Dear colleague,

An internally contracted configuration is made by applying an excitation operator to a whole multiconfigurational reference state. Such functions need be neither orthogonal nor linearly independent, so before you expand a correlated wavefunction in them you need their overlap matrix, the metric. I shall derive it twice, once from the commutators of the excitation operators and once from the many-electron wavefunction by following individual electrons. I then evaluate it for a model of triplet O$_2$ and tell you what each route assumes.

\section*{Conventions and result}

The spatial orbitals are real, orthonormal and the same for both spins. Indices $p,q,r,s,t,u$ denote active orbitals, $a,b,c,d$ external ones, and $k,l,m,n$ either kind. The reference $|0\rangle$ is a normalised real combination of determinants with $N\ge2$ electrons in the active orbitals and none in the external ones. Angle brackets around an operator mean its expectation value in this state. A closed-shell core is common to all functions and is not excited. It contributes a factor one to each overlap, so I leave it out.

With fermion operators $f^\dagger$, $f$ and spin labels $\mu,\nu,\kappa$, define
\begin{equation}
\begin{aligned}
E_{kl}&=\sum_\mu f^\dagger_{k\mu}f_{l\mu},\qquad
e_{pq,rs}=\sum_{\mu\nu}f^\dagger_{p\mu}f^\dagger_{q\nu}f_{s\nu}f_{r\mu},\\
e_{pqt,rsu}&=\sum_{\mu\nu\kappa}f^\dagger_{p\mu}f^\dagger_{q\nu}f^\dagger_{t\kappa}f_{u\kappa}f_{s\nu}f_{r\mu}.
\end{aligned}
\end{equation}
The spin-summed reduced density matrices (RDMs) of one, two and three electrons are $\gamma_{pr}=\langle E_{pr}\rangle$, $\Gamma_{pq,rs}=\langle e_{pq,rs}\rangle$ and $\Gamma^{(3)}_{pqt,rsu}=\langle e_{pqt,rsu}\rangle$. In this convention $\Gamma$ has trace $N(N-1)$ and obeys $\Gamma_{pq,rs}=\Gamma_{qp,sr}=\Gamma_{rs,pq}$.

The doubly and singly external configurations are
\begin{equation}
\Phi^{ab}_{pq}=E_{ap}E_{bq}|0\rangle,\qquad \Phi^a_{pqr}=E_{ap}E_{qr}|0\rangle .
\end{equation}
The second set spans the plain single excitations as well, because $\sum_q\Phi^a_{pqq}=NE_{ap}|0\rangle$. The two sets are orthogonal to each other and to the reference, since they differ in the number of external electrons.

The first result to be proved is
\begin{equation}\label{double}
\langle\Phi^{ab}_{pq}|\Phi^{cd}_{rs}\rangle=\delta_{ac}\delta_{bd}\,\Gamma_{pq,rs}+\delta_{ad}\delta_{bc}\,\Gamma_{pq,sr}.
\end{equation}
The operators $E_{ap}$ and $E_{bq}$ commute, so $\Phi^{ab}_{pq}=\Phi^{ba}_{qp}$, and the doubly external space is spanned by
\begin{equation}\label{comb}
\Phi^{ab,\eta}_{pq}=\frac{\Phi^{ab}_{pq}+\eta\,\Phi^{ab}_{qp}}{\sqrt{2(1+\delta_{ab})(1+\delta_{pq})}},\qquad \eta=\pm1,
\end{equation}
with $a\le b$, $p\le q$ for $\eta=+1$ and $a<b$, $p<q$ for $\eta=-1$. For these ordered pairs the metric factorises:
\begin{equation}\label{metric}
\begin{aligned}
\langle\Phi^{ab,\eta}_{pq}|\Phi^{cd,\eta'}_{rs}\rangle&=\delta_{\eta\eta'}\delta_{ac}\delta_{bd}\,M^\eta_{pq,rs},\\
M^\eta_{pq,rs}&=\frac{\Gamma_{pq,rs}+\eta\,\Gamma_{pq,sr}}{\sqrt{(1+\delta_{pq})(1+\delta_{rs})}}.
\end{aligned}
\end{equation}
For the singly external set the result is $\langle\Phi^a_{pqr}|\Phi^b_{stu}\rangle=\delta_{ab}T_{pqr,stu}$, with
\begin{equation}\label{single}
\begin{aligned}
T_{pqr,stu}={}&\Gamma^{(3)}_{rpt,qsu}+\delta_{pq}\Gamma_{rt,su}+\delta_{qt}\Gamma_{pr,su}\\
&+\delta_{st}\Gamma_{rp,qu}+\delta_{pq}\delta_{st}\gamma_{ru}.
\end{aligned}
\end{equation}
Finally, the null eigenvectors of $M^\pm$ and $T$ are the redundant excitations: the combinations of excitation operators that annihilate the reference.

\section*{First route: commutators}

The fermion anticommutation rules give
\begin{equation}\label{comm}
[E_{kl},E_{mn}]=\delta_{lm}E_{kn}-\delta_{kn}E_{ml},\qquad E_{kl}^\dagger=E_{lk}.
\end{equation}
Moving the creation operators to the left with the same rules gives
\begin{equation}\label{order}
\begin{aligned}
E_{pr}E_{qs}&=e_{pq,rs}+\delta_{qr}E_{ps},\\
E_{rq}\,e_{pt,su}&=e_{rpt,qsu}+\delta_{pq}e_{rt,su}+\delta_{qt}e_{pr,su}.
\end{aligned}
\end{equation}
Let $|X\rangle$ be any state with empty external orbitals. The reference is one, and it remains one after any operators with two active indices have acted on it. Then $E_{ka}|X\rangle=0$, because there is no electron in $a$ to remove, and one commutation yields
\begin{equation}\label{lemma}
E_{pa}E_{bq}|X\rangle=(\delta_{ab}E_{pq}-\delta_{pq}E_{ba})|X\rangle=\delta_{ab}E_{pq}|X\rangle .
\end{equation}

The doubly external overlap is $\langle E_{qb}E_{pa}E_{cr}E_{ds}\rangle$. Commute $E_{pa}$ past $E_{cr}$, and use Eq.~\eqref{lemma} on the term in which it then meets $E_{ds}$:
\begin{equation}
E_{pa}E_{cr}E_{ds}|0\rangle=(\delta_{ac}E_{pr}-\delta_{pr}E_{ca})E_{ds}|0\rangle+\delta_{ad}E_{cr}E_{ps}|0\rangle .
\end{equation}
Equation~\eqref{comm} also gives $E_{pr}E_{ds}=E_{ds}E_{pr}-\delta_{ps}E_{dr}$ and $E_{ca}E_{ds}|0\rangle=\delta_{ad}E_{cs}|0\rangle$. The right side therefore becomes
\begin{equation}
\delta_{ac}(E_{ds}E_{pr}-\delta_{ps}E_{dr})|0\rangle+\delta_{ad}(E_{cr}E_{ps}-\delta_{pr}E_{cs})|0\rangle .
\end{equation}
Each term is now one external excitation of a state with empty external orbitals. We can apply $E_{qb}$, use Eq.~\eqref{lemma} again and close with $\langle0|$, which gives
\begin{equation}
\delta_{ac}\delta_{bd}\langle E_{qs}E_{pr}-\delta_{ps}E_{qr}\rangle+\delta_{ad}\delta_{bc}\langle E_{qr}E_{ps}-\delta_{pr}E_{qs}\rangle .
\end{equation}
By the first line of Eq.~\eqref{order}, the two expectation values are $\Gamma_{qp,sr}=\Gamma_{pq,rs}$ and $\Gamma_{qp,rs}=\Gamma_{pq,sr}$. This proves Eq.~\eqref{double}.

To factorise it, abbreviate $A=\delta_{ac}\delta_{bd}$, $B=\delta_{ad}\delta_{bc}$, $G=\Gamma_{pq,rs}$ and $G'=\Gamma_{pq,sr}$. Exchanging $p$ with $q$, or $r$ with $s$, interchanges $G$ and $G'$. The four overlaps between the numerators of Eq.~\eqref{comb} thus add up to
\begin{equation}
\begin{aligned}
&(1+\eta\eta')(AG+BG')+(\eta+\eta')(AG'+BG)\\
&\qquad=2\delta_{\eta\eta'}(A+\eta B)(G+\eta G').
\end{aligned}
\end{equation}
For ordered pairs $B$ vanishes unless all four external labels coincide, which requires $\eta=+1$. Hence $A+\eta B=A(1+\delta_{ab})$, and division by the denominators of Eq.~\eqref{comb} gives Eq.~\eqref{metric}.

For the singly external functions, take $|X\rangle=E_{tu}|0\rangle$ in Eq.~\eqref{lemma}:
\begin{equation}\label{three}
\langle E_{rq}E_{pa}E_{bs}E_{tu}\rangle=\delta_{ab}\langle E_{rq}E_{ps}E_{tu}\rangle .
\end{equation}
Insert $E_{ps}E_{tu}=e_{pt,su}+\delta_{st}E_{pu}$. The product $E_{rq}e_{pt,su}$ supplies the first three terms of Eq.~\eqref{single} through the second line of Eq.~\eqref{order}. The remainder, $\delta_{st}E_{rq}E_{pu}=\delta_{st}(e_{rp,qu}+\delta_{pq}E_{ru})$, supplies the last two.

Now fix the external labels, let $I$ and $J$ run over the active labels, and write $M$ for any of $M^+$, $M^-$ and $T$. For real coefficients $x_I$,
\begin{equation}\label{gram}
\sum_{IJ}x_IM_{IJ}x_J=\Big\|\sum_Ix_I\Phi_I\Big\|^2\ge0 .
\end{equation}
If $Mx=0$, the combination has zero norm and vanishes. Conversely, if it vanishes, so does its overlap with each $\Phi_J$, and that is the statement $Mx=0$. Adding a null vector to a set of expansion coefficients therefore leaves the wavefunction unchanged. The orthonormal eigenvectors $v$ with eigenvalues $\lambda>0$ give orthonormal functions $\lambda^{-1/2}\sum_Iv_I\Phi_I$, whose number is the rank of $M$. Since $M$ carries no external label, three diagonalisations serve for all external orbitals and pairs.

\section*{Second route: following the electrons}

This time I use no commutation relation between excitation operators. Represent the reference by its wavefunction $\Psi(1,\dots,N)$, antisymmetric under the exchange of both position and spin of two electrons. Let $g_{kl}(i)=|k\rangle\langle l|$ act on the position of electron $i$: it picks out the component in orbital $l$ and puts it into orbital $k$, leaving the spin alone. Factors for different electrons can be written in any order, while for the same electron orthonormality gives $g_{kl}(i)g_{mn}(i)=\delta_{lm}g_{kn}(i)$. In this representation $E_{kl}=\sum_ig_{kl}(i)$, and the RDMs are sums over distinct electrons:
\begin{equation}\label{first}
\begin{aligned}
\Gamma_{pq,rs}&=\sum_{i\ne j}\langle g_{pr}(i)g_{qs}(j)\rangle,\\
\Gamma^{(3)}_{pqt,rsu}&=\sum_{h,i,j\ \mathrm{distinct}}\langle g_{pr}(h)g_{qs}(i)g_{tu}(j)\rangle .
\end{aligned}
\end{equation}

The same electron cannot be promoted twice, because $g_{ap}(i)g_{bq}(i)$ contains $\langle p|b\rangle=0$. Hence
\begin{equation}
\Phi^{ab}_{pq}=\sum_{i\ne j}g_{ap}(i)g_{bq}(j)\Psi .
\end{equation}
In the term $(i,j)$, electrons $i$ and $j$ are external and all others are active. Two terms with different sets of external electrons are orthogonal: some electron is active in one and external in the other, and the integral over its position vanishes.

A term $(i,j)$ of the bra therefore meets two terms of the ket $\Phi^{cd}_{rs}$. In one, electron $i$ is in $c$ and electron $j$ in $d$, and the product of operators is $\delta_{ac}\delta_{bd}\,g_{pr}(i)g_{qs}(j)$. In the other the two electrons have changed places, and the product is $\delta_{ad}\delta_{bc}\,g_{ps}(i)g_{qr}(j)$. Summing over $i\ne j$ with Eq.~\eqref{first} gives Eq.~\eqref{double}. Its two terms are the two ways of placing two electrons in the external orbitals.

The factorised form follows directly if we introduce spatial pair functions, which are orthonormal for ordered pairs:
\begin{equation}
|kl;\eta\rangle=\frac{|kl\rangle+\eta|lk\rangle}{\sqrt{2(1+\delta_{kl})}} .
\end{equation}
Here $|kl\rangle$ has the first electron of the pair in $k$ and the second in $l$. In the numerator of Eq.~\eqref{comb}, four operators act on each unordered pair of electrons, and their sum is the product $(|ab\rangle+\eta|ba\rangle)(\langle pq|+\eta\langle qp|)$. Thus
\begin{equation}\label{pair}
\Phi^{ab,\eta}_{pq}=\sqrt2\sum_{i<j}\big(|ab;\eta\rangle\langle pq;\eta|\big)_{ij}\Psi .
\end{equation}
Define the remainder $\chi^\eta_{pq}=\langle pq;\eta|_{12}\Psi$ by integrating over the positions of electrons 1 and 2. It depends on their spins and on all coordinates of the other electrons. The $N(N-1)/2$ terms of Eq.~\eqref{pair} are mutually orthogonal and, by antisymmetry, contribute equally to an overlap. The external pair functions supply $\delta_{\eta\eta'}\delta_{ac}\delta_{bd}$, and the factor multiplying it is
\begin{equation}\label{rem}
M^\eta_{pq,rs}=N(N-1)\langle\chi^\eta_{pq}|\chi^\eta_{rs}\rangle .
\end{equation}
Expanding the two active pair functions and using Eq.~\eqref{first} gives Eq.~\eqref{metric}.

In a singly external function, $E_{qr}\Psi$ has all electrons active, and $g_{ap}(i)$ promotes one of them. The promoted electron must be the same in bra and ket, so the overlap is $\delta_{ab}$ times
\begin{equation}
T_{pqr,stu}=\sum_{h,i,j}\langle g_{rq}(h)\,g_{ps}(i)\,g_{tu}(j)\rangle .
\end{equation}
Three electron labels can coincide in five patterns. If all differ, the sum is $\Gamma^{(3)}_{rpt,qsu}$. If $h=i\ne j$, the first two factors merge into $\delta_{pq}g_{rs}(h)$ and give $\delta_{pq}\Gamma_{rt,su}$. If $h=j\ne i$, the outer factors merge into $\delta_{qt}g_{ru}(h)$ and give $\delta_{qt}\Gamma_{pr,su}$. If $i=j\ne h$, the last two merge into $\delta_{st}g_{pu}(i)$ and give $\delta_{st}\Gamma_{rp,qu}$. If all three coincide, we get $\delta_{pq}\delta_{st}\gamma_{ru}$. These are the five terms of Eq.~\eqref{single}.

This route also tells you what a redundancy means. By Eq.~\eqref{rem}, $M^\eta x=0$ holds if and only if $\sum x_{pq}\chi^\eta_{pq}=0$. The pair function $\sum x_{pq}|pq;\eta\rangle$ is then absent from $\Psi$ for electrons 1 and 2, and by antisymmetry for every pair. The corresponding combination of Eq.~\eqref{pair} vanishes term by term, and since its terms are orthogonal it can vanish in no other way. The same argument holds for $T_{pqr,stu}=N\langle\chi_{pqr}|\chi_{stu}\rangle$, with the one-electron remainder $\chi_{pqr}=\langle p|_1E_{qr}\Psi$.

Antisymmetry further makes a spatially symmetric pair a spin singlet and a spatially antisymmetric pair a spin triplet. Let $P_{12}$ exchange two positions. Summing the diagonal of Eq.~\eqref{rem} gives $\operatorname{tr}M^\eta=\tfrac12N(N-1)\langle1+\eta P_{12}\rangle$. Dirac's spin-exchange identity gives $P_{12}\Psi=-(\tfrac12+2\,\mathbf s_1\cdot\mathbf s_2)\Psi$, with spins in units of $\hbar$. For a reference of total spin $S$ we have $\sum_{i\ne j}\langle\mathbf s_i\cdot\mathbf s_j\rangle=S(S+1)-3N/4$, so
\begin{equation}\label{trace}
\begin{aligned}
\operatorname{tr}M^+&=\tfrac14N(N+2)-S(S+1),\\
\operatorname{tr}M^-&=\tfrac34N(N-2)+S(S+1).
\end{aligned}
\end{equation}

\section*{A model of triplet oxygen}

Take the complete active space CAS(8,6), with eight electrons in six orbitals numbered $1=\sigma_g$, $2=\pi_{ux}$, $3=\pi_{uy}$, $4=\pi_{gx}$, $5=\pi_{gy}$ and $6=\sigma_u$. Let the reference have symmetry ${}^3\Sigma_g^-$ and spin projection one. The matrices $M^+$, $M^-$ and $T$ have orders 21, 15 and 216. Equation~\eqref{trace} fixes the first two traces at 18 and 38, whatever the coefficients of the determinants.

Symmetry already forces some redundancy. The operator $\ell=E_{32}-E_{23}+E_{54}-E_{45}$ generates rotations about the molecular axis within the active space. A $\Sigma$ state is invariant under them, so $\ell|0\rangle=0$ and $E_{ap}\ell|0\rangle=0$ for each $p$. Thus $T$ has at least six null vectors.

To get the whole spectrum of $M^\pm$, I assume a model reference of two determinants,
\begin{equation}
|0\rangle=C_1|D_1\rangle+C_2|D_2\rangle,\qquad C_1=\sqrt{1-w},\quad C_2=-\sqrt w .
\end{equation}
In $D_1$, orbitals 1, 2 and 3 are doubly occupied, and 4 and 5 each hold one electron of spin up. The determinant $|D_2\rangle=\tfrac12E_{61}^2|D_1\rangle$ has the $\sigma_g$ pair moved to $\sigma_u$. I take an assumed weight $w=$ 0.04, so the eigenvalues and ranks below belong to this model.

In a single determinant, two removed electrons must be put back either directly or, if their spins agree, exchanged. With spin-orbital occupations $\theta_{p\mu}$, equal to 0 or 1, and $\theta_p=\sum_\mu\theta_{p\mu}$, this gives
\begin{equation}
\Gamma_{pq,rs}=\theta_p\theta_q\,\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}\sum_\mu\theta_{p\mu}\theta_{q\mu}.
\end{equation}
Its contribution to $M^\eta$ is diagonal. The entry is $\theta_p\theta_q-\eta\sum_\mu\theta_{p\mu}\theta_{q\mu}$ for $p<q$, while for $p=q$ it is 2 if the orbital is doubly occupied and zero otherwise. Our two determinants contribute with weights $1-w$ and $w$. They differ by one electron pair, so their cross terms add just $\Gamma_{11,66}=\Gamma_{66,11}=2C_1C_2$. The pairs 11 and 66 therefore form a block of $M^+$,
\begin{equation}\label{block}
2\begin{pmatrix}C_1^2&C_1C_2\\C_1C_2&C_2^2\end{pmatrix},
\end{equation}
with eigenvalues 2 and 0. Every other pair is an eigenvector by itself:
\begin{center}
\begin{tabular}{lll}
pairs $pq$ & eigenvalue of $M^+$ & eigenvalue of $M^-$\\
\hline
22, 33 & 2 & no function\\
23 & 2 & 6\\
24, 25, 34, 35 & 1 & 3\\
44, 55 & 0 & no function\\
45 & 0 & 2\\
12, 13 & $2(1-w)=$ 1.92 & $6(1-w)=$ 5.76\\
14, 15 & $1-w=$ 0.960 & $3(1-w)=$ 2.88\\
26, 36 & $2w=$ 0.0800 & $6w=$ 0.240\\
46, 56 & $w=$ 0.04 & $3w=$ 0.120\\
16 & 0 & 0
\end{tabular}
\end{center}
Together with the block, these eigenvalues add up to the traces of Eq.~\eqref{trace}.

You can read each zero as a pair that the reference lacks. The two $\pi_g$ electrons form a triplet, so no singlet pair can be taken from 44, 55 or 45. Neither determinant occupies both $\sigma$ orbitals, which accounts for 16. The zero of the block~\eqref{block} expresses a linear dependence between two functions that are each nonzero:
\begin{equation}
C_2\,\Phi^{ab,+}_{11}-C_1\,\Phi^{ab,+}_{66}=0 .
\end{equation}
Removing the $\sigma$ pair from either determinant leaves the same six $\pi$ electrons, so the two excitations produce the same state with different amplitudes.

For $0<w<1$ the ranks of $M^+$ and $M^-$ are thus 16 and 14. With an assumed number $n_{\rm ext}=$ 20 of external orbitals, there are $n_{\rm ext}(n_{\rm ext}+1)/2$ copies of $M^+$ and $n_{\rm ext}(n_{\rm ext}-1)/2$ copies of $M^-$. Of the 7260 doubly external functions, 6020 are independent.

A small positive eigenvalue does not signal a redundancy. The function $\Phi^{ab,+}_{46}$ has norm $\sqrt w=$ 0.20, but it comes from $D_2$ alone, so after normalisation it does not depend on $w$. Discarding it makes the space smaller. At $w=0$ the pairs 26, 36, 46 and 56 become null, and the ranks drop to 12 and 10.

You can follow this loss of rank in the plot of the eigenvalues of $M^+$ that depend on $w$; each line is doubly degenerate, and the same pairs have three times these eigenvalues in $M^-$. The pairs that contain $\sigma_u$ come from $D_2$ alone, so their eigenvalues are small at the assumed $w=$ 0.04 but vanish only at $w=0$. Those that contain $\sigma_g$ come from $D_1$ alone and vanish at the other end, $w=1$.

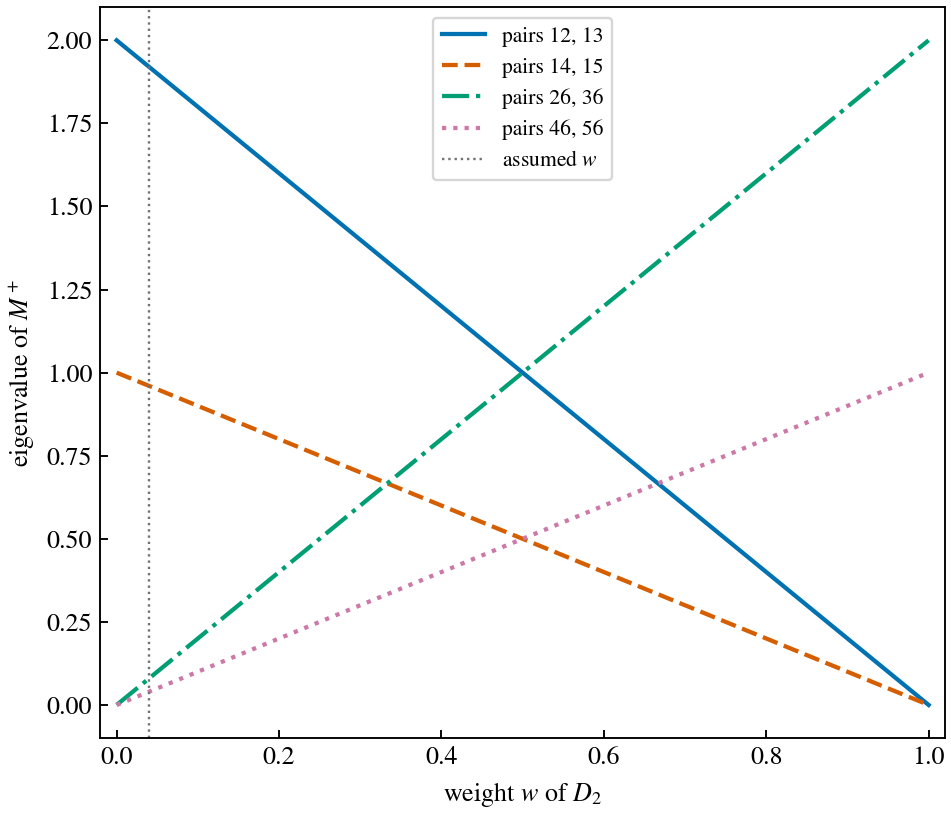

The same active space shows that the three-electron RDM cannot be dispensed with. Put $|D_3\rangle=E_{53}|D_2\rangle$ and compare the two triplets $(|D_1\rangle\pm|D_3\rangle)/\sqrt2$, on which I impose no spatial symmetry. The determinants differ in three spin orbitals, so no one- or two-electron operator connects them, and the two states have identical $\gamma$ and $\Gamma$. Yet $E_{61}^2E_{53}|D_1\rangle=2|D_3\rangle$ and $E_{61}|D_3\rangle=0$, so Eq.~\eqref{three} gives $T_{616,153}=\pm1$. The two states share $M^\pm$ and differ in $T$.

\section*{What each route assumes}

Both routes take orthonormal orbitals, spin-summed excitation operators, an unexcited core and a reference with empty external orbitals. The last premise produces the external deltas: it enters the first route through Eq.~\eqref{lemma} and the second through the orthogonality of terms with different external electrons. Neither route uses a Hamiltonian, an optimisation of the orbitals or the completeness of the active space. The formulas therefore hold for any choice of the reference coefficients.

The first route needs the commutator~\eqref{comm}, the reordering rules~\eqref{order} and a positive definite scalar product. It makes no reference to electron coordinates or to the total spin. Its statement about null vectors rests on Eq.~\eqref{gram}, and so requires that $\gamma$, $\Gamma$ and $\Gamma^{(3)}$ all belong to one and the same state.

The second route needs an antisymmetric wavefunction with a fixed number of electrons, and the standard correspondence~\eqref{first} between normal-ordered operators and sums over distinct electrons. Antisymmetry makes all pairs equivalent and identifies $M^+$ with singlet pairs and $M^-$ with triplet pairs. The trace rule~\eqref{trace} adds the premise that the reference has a definite total spin.

In the oxygen model, the symmetry argument for six null vectors of $T$ assumes a $\Sigma$ reference and $\pi$ partners that rotate into each other. The tabulated eigenvalues and the ranks follow from the two-determinant reference alone.